The lowest conduction level of a silicon fin rises when the fin is narrowed. For a fin of width $W=5$ nm with impenetrable sidewalls, narrowed by $d$, the rise is

$$\Delta E=E_1\left[(1-x)^{-2}-1\right]=E_1\,(2x+3x^2+4x^3+\dots),\qquad x=d/W,$$

where $E_1$ is the level before narrowing. Two approximations are involved: cutting off the series, and replacing the oxide by a hard wall. Figure 1 puts both on one scale, with the full hard-wall shift as the common reference.

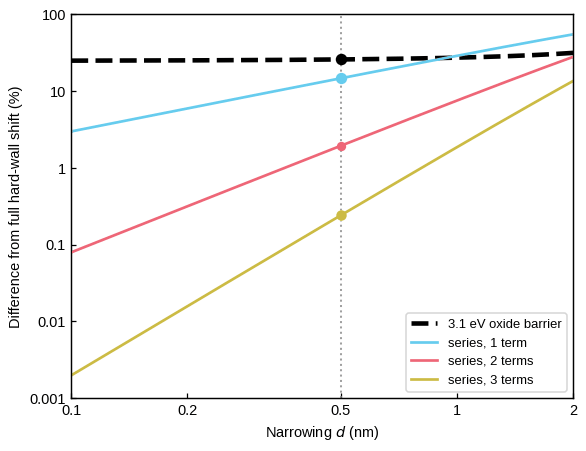

**Figure 1.** Relative difference from the full hard-wall shift of the lowest level, against the narrowing $d$ of a 5 nm silicon fin. Solid lines: the hard-wall series cut after one, two and three terms. Dashed line: numerical solution for a 3.1 eV oxide barrier with oxide mass $0.5\,m_0$. All differences are reductions of the shift. The dotted line and markers show $d=0.5$ nm. Calculations use a parabolic band with confinement mass $0.315\,m_0$, where $m_0$ is the free-electron mass, and a flat potential inside the fin. Here $d$ is a change in mean width; the spacing of the (110) sidewall planes is 0.192 nm.

The light blue line introduces the truncation error. At small $d$ it climbs by one decade per decade of $d$, because the first omitted term, $3x^2$, is divided by a shift close to $2x$, leaving $3x/2$. Each further term in the series steepens the line by one power: the salmon line follows $2x^2$ and the yellow line $5x^3/2$. Truncation error therefore vanishes as the narrowing becomes small. The dashed line does not follow this pattern. It levels off towards the left because a penetrable wall changes the coefficient of $d$ itself, so the shift and its error shrink together. The height of this plateau measures a length. If penetration acts as an outward displacement $\delta$ of each wall, the small-$d$ shift, which scales as the inverse cube of the width, is reduced by the factor $[W/(W+2\delta)]^3$. A plateau at 25% sets this factor to 0.75, which gives $2\delta=5\,(0.75^{-1/3}-1)\approx0.50$ nm, or $\delta\approx0.25$ nm per wall. Matching the wavefunction at a high barrier gives $\delta\approx m_b/(m\kappa)=0.5/(0.315\times6.38\ \mathrm{nm^{-1}})\approx0.25$ nm, with $m_b$ and $m$ the masses in oxide and silicon and $\kappa$ the decay constant in the oxide. The gentle rise of the dashed line to the right fits the same picture, since a fixed displacement matters more in a narrower fin.

The markers show how the two approximations combine. Cutting off the series lowers the shift, whereas replacing the oxide by a hard wall raises it, so the two errors oppose each other. At $d=0.5$ nm the one-term formula lies above the finite-barrier result by about 11 percentage points of the hard-wall shift; including the second term removes most of the compensating error and widens this difference to about 24. Where the light blue and dashed lines cross, the one-term formula reproduces the finite-barrier shift exactly, by cancellation of two unrelated errors. At every narrowing to the left of that crossing, correcting the wall changes the shift more than summing the rest of the series, and each added term takes the estimate further from the oxide-clad fin. To the right, truncation outweighs the wall error, and by $d=2$ nm the second term brings the estimate much closer to the finite-barrier result. The plateau height depends on the barrier model: if the oxide conserved the large valley wavevector along the wall, the reduction at 0.5 nm would be about 19%, still larger than the one-term truncation error there. Dielectric images, omitted here, have an effect of similar size to the barrier correction and opposite sign, so the dashed line isolates wall penetration and is not a complete prediction for a real fin.